# The Mott–Gurney law with shallow traps and its ohmic crossover

## Premises and conventions

A uniform insulating film fills $0<x<L$ between a cathode at $x=0$ and an anode at $x=L$. The state is steady, the temperature $T$ is uniform, and nothing varies parallel to the electrodes. We use SI units, with elementary charge $q>0$ and absolute static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

The electrostatic potential $\varphi$ rises from $\varphi(0)=0$ to $\varphi(L)=V>0$. Electrons therefore move towards increasing $x$, while the electric field and the conventional current point towards the cathode. We work with positive magnitudes: $F=d\varphi/dx$, so that the field component is $E_x=-F$, and $J$ for the current density.

The model has six premises.

1. **One kind of carrier.** The current is carried by conduction-band electrons, of density $n(x)$, which obey Boltzmann statistics with an effective density of states $N_c$. There are no holes.
2. **Drift transport.** The free electrons move with speed $\mu F$, and the diffusion current is left out. The mobility $\mu$ and the permittivity $\varepsilon$ do not depend on position, field or electron density.
3. **One trap level.** Traps of uniform density $N_t$ lie at an energy $E_t$, a depth $\Delta=E_c-E_t>0$ below the conduction-band edge $E_c$. A trap is neutral when empty and holds at most one electron, with degeneracy factor 1. It exchanges electrons with the conduction band alone, with rate coefficients that do not depend on the field. The density of trapped electrons is $n_t(x)$.
4. **Fixed background charge.** The film contains a uniform density $N_D$ of immobile, singly charged donors that remain ionised. In the neutral film at equilibrium their charge is balanced by free electrons of density $n_0$ and trapped electrons of density $n_{t0}$, so that $N_D=n_0+n_{t0}$.
5. **Injecting cathode.** The cathode is an unlimited reservoir of electrons, which is expressed by the boundary condition $F(0)=0$. The anode takes up the arriving electrons and imposes no further condition. There is no built-in voltage and no drop in the electrodes, so $V$ is the applied voltage.
6. **Shallow traps.** The trap occupation is taken in its limit of small filling, $n_t\ll N_t$, throughout the film.

Applied to a resistive memory cell, these premises describe a single resistance state in which the defects stay in place and the current is spread evenly over the electrode area.

## The free-carrier fraction

Electrons are captured at a rate $c_n n(N_t-n_t)$ per unit volume, proportional to the densities of free electrons and of empty traps. They are emitted at a rate $e_n n_t$. By premise 3 a trap has no other way to gain or lose an electron, so in the steady state the two rates are equal at each point:

$$
c_n\,n\,(N_t-n_t)=e_n\,n_t .
$$

Solving for $n_t$ gives

$$
n_t=N_t\,\frac{n}{n+n_1},\qquad n_1\equiv\frac{e_n}{c_n}. \tag{1}
$$

Since the coefficients do not depend on the field, their ratio can be evaluated in thermal equilibrium. With Fermi level $E_F$, Boltzmann statistics in the band gives $n=N_c\exp[-(E_c-E_F)/k_BT]$, and Fermi–Dirac statistics on the traps gives $(N_t-n_t)/n_t=\exp[(E_t-E_F)/k_BT]$. The rate balance makes $n_1$ the product of these two expressions, from which $E_F$ cancels:

$$
n_1=N_c\exp\!\left(-\frac{\Delta}{k_BT}\right). \tag{2}
$$

By Eq. (1), premise 6 is the condition $n\ll n_1$. If a quasi-Fermi level $E_{Fn}$ is defined by $n=N_c\exp[-(E_c-E_{Fn})/k_BT]$, then $n/n_1=\exp[(E_{Fn}-E_t)/k_BT]$. A trap is thus shallow when it lies several $k_BT$ above the quasi-Fermi level, a condition on the electron density as well as on the depth $\Delta$. Because $n_1<N_c$, the same condition keeps the band electrons non-degenerate.

For $n\ll n_1$, Eq. (1) becomes linear: $n_t=(N_t/n_1)\,n$. We define the free-carrier fraction as the ratio of free electrons to all electrons, free and trapped:

$$
\theta\equiv\frac{n}{n+n_t}=\frac{n_1}{n_1+N_t}
=\left[1+\frac{N_t}{N_c}\exp\!\left(\frac{\Delta}{k_BT}\right)\right]^{-1}. \tag{3}
$$

The density $n$ has cancelled, so $\theta$ is the same at every position and every voltage. With this convention $\theta=1$ for a film without traps, and the ratio of free to trapped electrons is $\theta/(1-\theta)$. Equation (3) holds in the neutral film too, where it gives

$$
n_0=\theta N_D . \tag{4}
$$

## The equation for the field

Charge conservation in the steady state makes $J$ independent of $x$. Trapped electrons do not move, so premises 1 and 2 give

$$
J=q\mu\,n(x)\,F(x). \tag{5}
$$

Free and trapped electrons both contribute to the charge density, which is $q(N_D-n-n_t)$. Gauss's law, with $E_x=-F$, reads

$$
\varepsilon\frac{dF}{dx}=q\,(n+n_t-N_D). \tag{6}
$$

From Eqs. (3) and (4), $n+n_t=n/\theta$ and $N_D=n_0/\theta$. Hence

$$
\frac{dF}{dx}=\frac{q\,(n-n_0)}{\varepsilon\theta}. \tag{7}
$$

Each excess free electron is accompanied by $(1-\theta)/\theta$ excess trapped electrons, and this is the origin of the factor $1/\theta$. Eliminating $n$ with Eq. (5) leaves a first-order equation for the field:

$$
\varepsilon\theta\,\frac{dF}{dx}=\frac{J}{\mu F}-qn_0,
\qquad F(0)=0,\qquad V=\int_0^L F\,dx . \tag{8}
$$

For a given $J$, the differential equation and the boundary condition fix $F(x)$, and the integral then gives the voltage. We first solve two reduced forms of Eq. (8), and afterwards show that they are the low-voltage and high-voltage limits of its full solution.

## The two limiting laws

### Ohmic current

If the injected charge is left out, $n=n_0$, and Eq. (7) makes the field uniform and equal to $V/L$. Equation (5) then gives

$$
J_\Omega=q\,n_0\,\mu\,\frac{V}{L}. \tag{9}
$$

A uniform field does not satisfy $F(0)=0$. The full solution below contains a layer at the cathode across which the field rises from zero.

### Space-charge-limited current

If instead the equilibrium density $n_0$ is left out beside $n$, the term $qn_0$ drops from Eq. (8). Multiplying by $F/\varepsilon\theta$ gives

$$
\frac{1}{2}\frac{d(F^2)}{dx}=\frac{J}{\varepsilon\mu\theta}.
$$

The right-hand side is constant. Integration from the cathode, where $F=0$, yields

$$
F(x)=\left(\frac{2Jx}{\varepsilon\mu\theta}\right)^{1/2}. \tag{10}
$$

A second integration gives the voltage:

$$
V=\left(\frac{2J}{\varepsilon\mu\theta}\right)^{1/2}\int_0^L x^{1/2}\,dx
=\frac{2}{3}\left(\frac{2J}{\varepsilon\mu\theta}\right)^{1/2}L^{3/2}.
$$

Squaring gives $V^2=8JL^3/(9\varepsilon\mu\theta)$. Solved for the current, this is the **Mott–Gurney law with shallow traps**:

$$
\boxed{\,J_{\mathrm{MG}}=\frac{9}{8}\,\varepsilon\mu\theta\,\frac{V^2}{L^3}\,} \tag{11}
$$

Substituting Eq. (11) into Eq. (10) gives the field at a given voltage. The potential follows by integration and the free density from Eq. (5):

$$
F=\frac{3V}{2L}\left(\frac{x}{L}\right)^{1/2},\qquad
\varphi=V\left(\frac{x}{L}\right)^{3/2},\qquad
n=\frac{3\varepsilon\theta V}{4qL^2}\left(\frac{L}{x}\right)^{1/2}. \tag{12}
$$

The density diverges at the cathode, as a finite current at zero field requires, but the divergence is integrable. By Gauss's law the injected charge per unit area has the magnitude

$$
Q=\varepsilon\,[F(L)-F(0)]=\frac{3\varepsilon V}{2L}.
$$

Neither the field profile nor $Q$ contains $\theta$. At a given voltage the traps leave the stored charge unchanged and reduce its mobile part to $\theta Q$. The time that an electron spends in the conduction band while crossing the film is

$$
t_f=\int_0^L\frac{dx}{\mu F}=\frac{4L^2}{3\mu V}.
$$

The quotient $\theta Q/t_f$ reproduces Eq. (11). One power of $V$ thus comes from the amount of charge and the other from its speed, and the coefficient $9/8$ is the product of $3/2$ and $3/4$.

## The crossover voltage

The crossover voltage $V_\times$ is defined as the non-zero voltage at which the two limiting laws give the same current:

$$
q\,n_0\,\mu\,\frac{V_\times}{L}=\frac{9}{8}\,\varepsilon\mu\theta\,\frac{V_\times^2}{L^3}.
$$

Dividing by $\mu V_\times/L$ removes the mobility and leaves

$$
\boxed{\,V_\times=\frac{8\,q\,n_0L^2}{9\,\varepsilon\theta}\,} \tag{13}
$$

The common value of the two currents is

$$
J_\times=\frac{8\,q^2n_0^2\,\mu L}{9\,\varepsilon\theta}.
$$

At any voltage $J_{\mathrm{MG}}/J_\Omega=V/V_\times$, so the ohmic expression is the larger one below the crossover and the square law is the larger one above it.

At $V_\times$ the injected charge of the square-law solution is $Q=\tfrac43\,qn_0L/\theta=\tfrac43\,qN_DL$. The crossover therefore occurs when the injected electrons are comparable in number to all the electrons, free and trapped, that the neutral film holds.

The effect of traps on $V_\times$ depends on what is held fixed. Between films of equal free density $n_0$, Eq. (13) makes $V_\times$ proportional to $1/\theta$. Between films of equal donor density, Eq. (4) gives

$$
V_\times=\frac{8\,qN_DL^2}{9\,\varepsilon}, \tag{14}
$$

which does not contain $\theta$: the traps then lower both limiting currents by the same factor. In either case $V_\times$ grows as $L^2$.

## The full current–voltage curve

### Parametric solution

Equation (13) locates the intersection of two limiting laws. The current that flows at that voltage has to be found from Eq. (8) with both terms kept. We introduce the scales

$$
V_0=\frac{qn_0L^2}{\varepsilon\theta},\qquad J_0=\frac{qn_0\mu V_0}{L},
$$

and the reduced variables $v=V/V_0$ and $j=J/J_0$. The limiting laws become $j=v$ and $j=\tfrac98v^2$, and they cross at $v=8/9$. As the dependent variable we take

$$
u(x)=\frac{n_0}{n(x)}=\frac{qn_0\mu F(x)}{J},
\qquad\text{so that}\qquad F=\frac{V_0}{L}\,j\,u .
$$

The right-hand side of Eq. (7) is then $(V_0/L^2)(1-u)/u$, and the left-hand side is $(V_0/L)\,j\,du/dx$. Equating them gives

$$
jL\,\frac{du}{dx}=\frac{1-u}{u},\qquad u(0)=0. \tag{15}
$$

The variables separate. Using $u/(1-u)=-1+1/(1-u)$, we find

$$
\frac{x}{jL}=w(u),\qquad
w(u)\equiv\int_0^u\frac{s\,ds}{1-s}=-u-\ln(1-u)=\sum_{k=2}^{\infty}\frac{u^k}{k}. \tag{16}
$$

The function $w$ rises monotonically from zero to infinity as $u$ goes from 0 to 1. Each position therefore corresponds to one value of $u$ below 1. The free density exceeds $n_0$ throughout the film and falls steadily from cathode to anode.

The potential is the integral of $F\,dx$, with $dx=jL\,u\,du/(1-u)$ from Eq. (15). Using $u^2/(1-u)=u/(1-u)-u$, we obtain

$$
\varphi=V_0\,j^2g(u),\qquad
g(u)\equiv\int_0^u\frac{s^2\,ds}{1-s}=w(u)-\frac{u^2}{2}=\sum_{k=3}^{\infty}\frac{u^k}{k}. \tag{17}
$$

Let $a=u(L)=n_0/n(L)$ be the value at the anode. Setting $x=L$ in Eq. (16) and $\varphi=V$ in Eq. (17) gives the characteristic in parametric form:

$$
j=\frac{1}{w(a)},\qquad v=\frac{g(a)}{w(a)^2},\qquad 0<a<1. \tag{18}
$$

No parameter of the film appears in Eq. (18), so all films that obey the premises share one reduced curve. With Eq. (4) the two scales are $V_0=qN_DL^2/\varepsilon$ and $J_0=q^2N_D^2\,\mu\theta L/\varepsilon$. For known $L$ and $\varepsilon$, the steady characteristic thus determines $N_D$ and the product $\mu\theta$, but does not separate $\mu$ from $\theta$.

### Low-voltage limit

Inserting $g=w-a^2/2$ into Eq. (18) gives

$$
v=j-\tfrac12\,a^2j^2. \tag{19}
$$

As $a\to1$, $w$ diverges, and both $j$ and $v$ tend to zero. Equation (16) at the anode can be written $1-a=\exp(-a-1/j)$, so $1-a$ vanishes faster than any power of $j$. To every order in $j$ we may therefore put $a=1$ in Eq. (19). Inverting $v=j-j^2/2$ gives

$$
j=v+\tfrac12v^2+O(v^3),
\qquad\text{or}\qquad
\frac{J}{J_\Omega}=1+\frac{4}{9}\frac{V}{V_\times}+\dots \tag{20}
$$

The leading term is Ohm's law, Eq. (9). At a general point Eq. (16) gives $1-u=\exp(-u-x/jL)$. The injected charge is therefore confined to a layer at the cathode with decay length $jL$, which shrinks to zero with the current.

### High-voltage limit

For $a\to0$ the series in Eqs. (16) and (17) begin

$$
w=\frac{a^2}{2}\left(1+\frac{2a}{3}+\dots\right),\qquad
g=\frac{a^3}{3}\left(1+\frac{3a}{4}+\dots\right).
$$

To leading order $v=4/(3a)$, so this is the limit of high voltage. From Eq. (18),

$$
\frac{j}{v^2}=\frac{w^3}{g^2}
=\frac98\left(1+2a-\frac{3a}{2}+\dots\right)
=\frac98\left(1+\frac{a}{2}+\dots\right).
$$

Replacing $a$ by $4/(3v)$ in the correction gives

$$
j=\tfrac98v^2+\tfrac34v+O(1),
\qquad\text{or}\qquad
\frac{J}{J_{\mathrm{MG}}}=1+\frac{3}{4}\frac{V_\times}{V}+\dots \tag{21}
$$

The Mott–Gurney law is thus the asymptote of the full solution for $V\gg V_\times$.

### Between the limits

The current exceeds both limiting laws at every voltage. Equation (19) shows directly that $j>v$. For the other bound, multiply Eq. (8) by $F/\varepsilon\theta$: the term containing $n_0$ is negative, so $d(F^2)/dx<2J/\varepsilon\mu\theta$. At a given current the field then lies below that of Eq. (10), and so does its integral, the voltage. This is equivalent to $j>\tfrac98v^2$.

To find the slope of the curve, differentiate $j=1/w(a)$, which gives $da/dj=-(1-a)/(aj^2)$. Differentiating Eq. (19) then yields

$$
\frac{dv}{dj}=1-a^2j+(1-a)=\frac{2g-aw}{w},
$$

with $w$ and $g$ evaluated at $a$. Their series give

$$
2g-aw=\sum_{k=3}^{\infty}\frac{k-2}{k(k-1)}\,a^k .
$$

Every term is positive, so $v$ increases with $j$ and each voltage corresponds to one current. The local exponent of the characteristic is

$$
m\equiv\frac{d\ln J}{d\ln V}=\frac{g}{2g-aw}. \tag{22}
$$

The coefficient of $a^k$ in the numerator is $(k-1)/(k-2)$ times that in the denominator. This ratio is 2 for $k=3$ and lies between 1 and 2 for every higher $k$. Hence $1<m<2$ at all finite, non-zero voltages: under premises 1 to 6 the curve is steeper than linear and less steep than quadratic.

At the crossover, Eq. (18) with $v=8/9$ has the root $a$ = 0.746. The current there is 1.80 times $J_\times$, and the local exponent is $m$ = 1.53. The sum $J_\Omega+J_{\mathrm{MG}}$ would give $2J_\times$, which is too large by 11 percent. The two limiting currents cannot simply be added, because they belong to different field profiles, whereas equilibrium and injected electrons move in one common field.

The reduced current density $j$ of Eq. (18), which is the same function of $v$ for all films that obey the premises, is plotted on logarithmic axes together with the two limiting laws. The curve lies above both straight lines, and its slope $m$ rises smoothly from near 1 to near 2. Its ratio to the larger of the two limiting currents is greatest at the crossover, $v=8/9$.

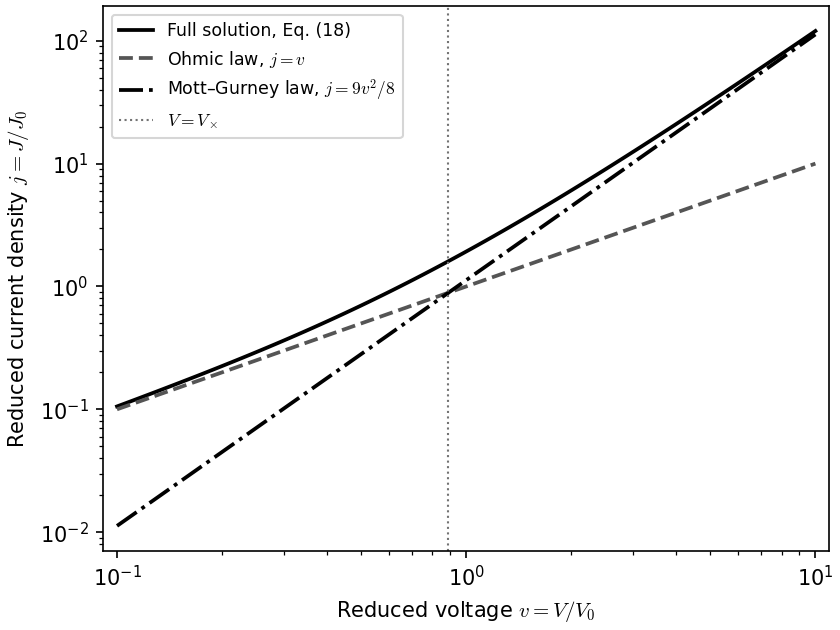

## Consistency of the premises

### Local conditions

Premises 2 and 6 can be checked against the solution. The measure of trap filling is $n/n_1$. The diffusion current left out in premise 2 has the magnitude $qD\,|dn/dx|$, with $D=\mu k_BT/q$ by the Einstein relation for non-degenerate electrons. Since $nF$ is constant, $|dn/dx|/n=(dF/dx)/F$, and the ratio of diffusion to drift current is $\delta=(k_BT/q)(dF/dx)/F^2$. With $r\equiv n_0/n_1$, the two measures are

$$
\frac{n}{n_1}=\frac{r}{u},\qquad
\delta=\frac{k_BT}{qV_0}\,\frac{1-u}{j^2u^3}. \tag{23}
$$

Both decrease from cathode to anode, and both diverge at $x=0$. Each premise is therefore violated within a layer next to the cathode. We define the thicknesses $x_s$ and $x_d$ of these layers by $n=n_1$ and $\delta=1$, respectively. In the square-law regime the profiles of Eq. (12) give

$$
\frac{x_s}{L}=\left(\frac{V}{V_s}\right)^2,\qquad
\frac{x_d}{L}=\left(\frac{k_BT}{3qV}\right)^{2/3},\qquad
V_s\equiv\frac{4q\,(n_1+N_t)L^2}{3\varepsilon}.
$$

The square law applies, with both layers thin compared with the film, when

$$
\max\!\left(V_\times,\;\frac{k_BT}{q}\right)\ll V\ll V_s . \tag{24}
$$

Equations (3) and (13) give $V_\times/V_s=2r/3$. The range (24) can therefore exist only if $r\ll1$, that is, if the traps are nearly empty in the neutral film.

### Effect of trap filling

The effect of premise 6 on the current is found by restoring Eq. (1) at the same $n_0$, with $N_D$ fixed by neutrality and $\theta$ still standing for $n_1/(n_1+N_t)$. The net electron density in Eq. (6) becomes

$$
n+n_t-N_D=(n-n_0)\left[1+\frac{N_tn_1}{(n+n_1)(n_0+n_1)}\right]=\frac{n-n_0}{\theta}\,S(u),
$$

where, by $n=n_0/u$ and $\theta N_t/n_1=1-\theta$,

$$
S(u)=\theta+\frac{(1-\theta)\,u}{(u+r)(1+r)} .
$$

The right-hand side of Eq. (15) is multiplied by $S$. Equation (18) therefore keeps its form, with $w$ and $g$ replaced by

$$
\tilde w(a)=\int_0^a\frac{u\,du}{(1-u)\,S(u)},\qquad
\tilde g(a)=\int_0^a\frac{u^2\,du}{(1-u)\,S(u)}. \tag{25}
$$

For $r\to0$ at fixed $u$, $S$ tends to 1 and the shallow-trap solution is recovered.

## Numerical illustration: a Pt/TiO₂/Pt cell

Consider a model of a Pt/TiO₂/Pt cell with an oxide thickness of 30 nm at 300 K. We treat the oxide as rutile with its $c$ axis normal to the electrodes, and use the compiled static dielectric constant along that axis, $\varepsilon_r$ = 170 (Crystal data cards; temperature not stated). The platinum electrodes are assumed to act as the ideal contacts of premise 5, so no property of platinum enters. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Electron mobility $\mu$ | 0.1 cm²/(V s) |
| Effective density of states $N_c$ | 10²⁰ cm⁻³ |
| Trap density $N_t$ | 2 × 10²⁰ cm⁻³ |
| Trap depth $\Delta$ | 0.2 eV |
| Equilibrium free density $n_0$ | 10¹⁵ cm⁻³ |

The results that follow rest on these values and on the assumed contacts, and are properties of the model cell.

Equation (2) gives $n_1$ = 4.37 × 10¹⁶ cm⁻³, and Eq. (3) gives the free-carrier fraction $\theta$ = 2.18 × 10⁻⁴. The ratio $r=n_0/n_1$ is 0.0229, so the traps of the neutral film are nearly empty. By Eq. (4) the donor density is 4.58 × 10¹⁸ cm⁻³. Equation (13) then places the crossover at

$V_\times$ = 0.390 V,

where each limiting law gives $J_\times$ = 2.08 A/cm². The table compares the limiting laws, Eqs. (9) and (11), with the full solution, Eq. (18), and its exponent, Eq. (22).

| $V/V_\times$ | $V$ (V) | $a$ | $J_\Omega$ (A/cm²) | $J_{\mathrm{MG}}$ (A/cm²) | $J$ (A/cm²) | $m$ |
|---|---|---|---|---|---|---|
| 1/4 | 0.0975 | 0.993 | 0.521 | 0.130 | 0.595 | 1.16 |
| 1/2 | 0.195 | 0.926 | 1.04 | 0.521 | 1.40 | 1.32 |
| 1 | 0.390 | 0.746 | 2.08 | 2.08 | 3.76 | 1.53 |
| 2 | 0.780 | 0.509 | 4.17 | 8.33 | 11.6 | 1.71 |
| 4 | 1.56 | 0.305 | 8.33 | 33.3 | 39.7 | 1.84 |

In the first row the current lies 14 percent above the ohmic law, and in the last row it lies 19 percent above the square law. Over this sixteenfold range of voltage the exponent rises from 1.16 to 1.84.

The other two voltages in condition (24) are $k_BT/q$ = 0.0259 V and $V_s$ = 25.6 V, and all the tabulated voltages lie between them. At $V_\times$, Eq. (23) gives $n/n_1$ = 0.031 and $\delta$ = 0.014 at the anode. With Eq. (16) it gives the cathode layers at this voltage as $x_s/L$ = 4.3 × 10⁻⁴ and $x_d/L$ = 0.064.

Restoring the full trap occupation through Eq. (25) raises the current by 5.6 percent at $V_\times$ and by 24 percent at $4V_\times$. At its crossover voltage of 0.390 V the model cell thus carries 3.76 A/cm² with a constant free-carrier fraction, and 3.97 A/cm² when the filling of the traps is included.